# Ripple wavelength and deposited layers

A microscope image gives the wavelength of ripples along atomic steps. A deposition monitor counts added layers. A linear-stability model of growing steps, with rough inputs for copper at 400 K, connects the two for the fastest-growing small ripple.

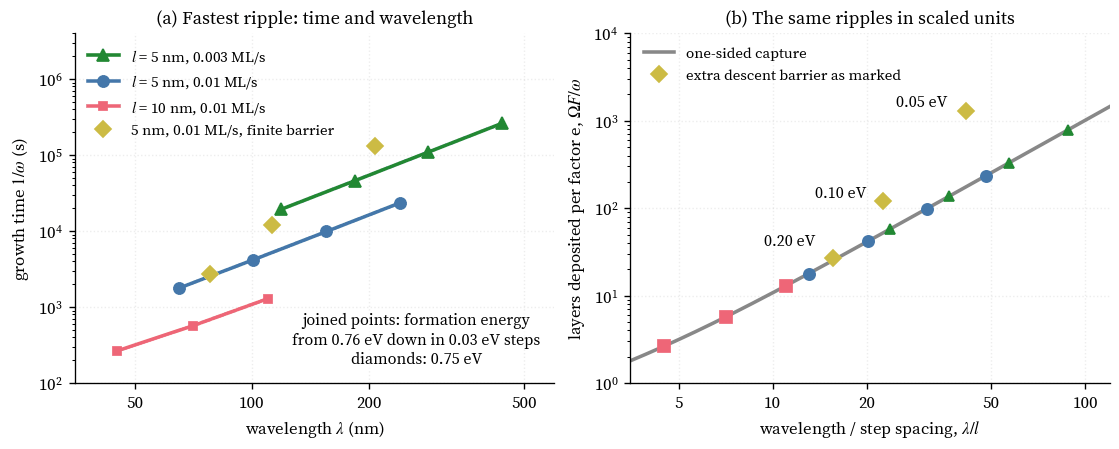

Both panels have logarithmic axes. Panel (a) plots growth time, in which the amplitude grows by a factor e, against wavelength. Three lines rise to the right: green triangles highest, blue circles below, salmon squares lowest. They differ in step spacing or deposition rate; along each, the adatom formation energy falls.

Panel (b) divides wavelength by step spacing and counts layers instead of seconds. All three sets lie on one rising grey curve, for steps fed only from their lower terraces. Three yellow diamonds sit above it, further as the extra barrier to descending a step drops from 0.20 to 0.05 eV.

Take the second blue circle: 100 nm ripples, 5 nm spacing, ratio 20. Its height in (b), about 40 layers, takes 4000 s at 0.01 layers per second, matching (a). On the curve, one image predicts this count. To test it, image the ripples again later and divide the layers added by ln(amplitude ratio). A value well above the curve fits a weak descent barrier: atoms feed steps from both sides, weakening the instability.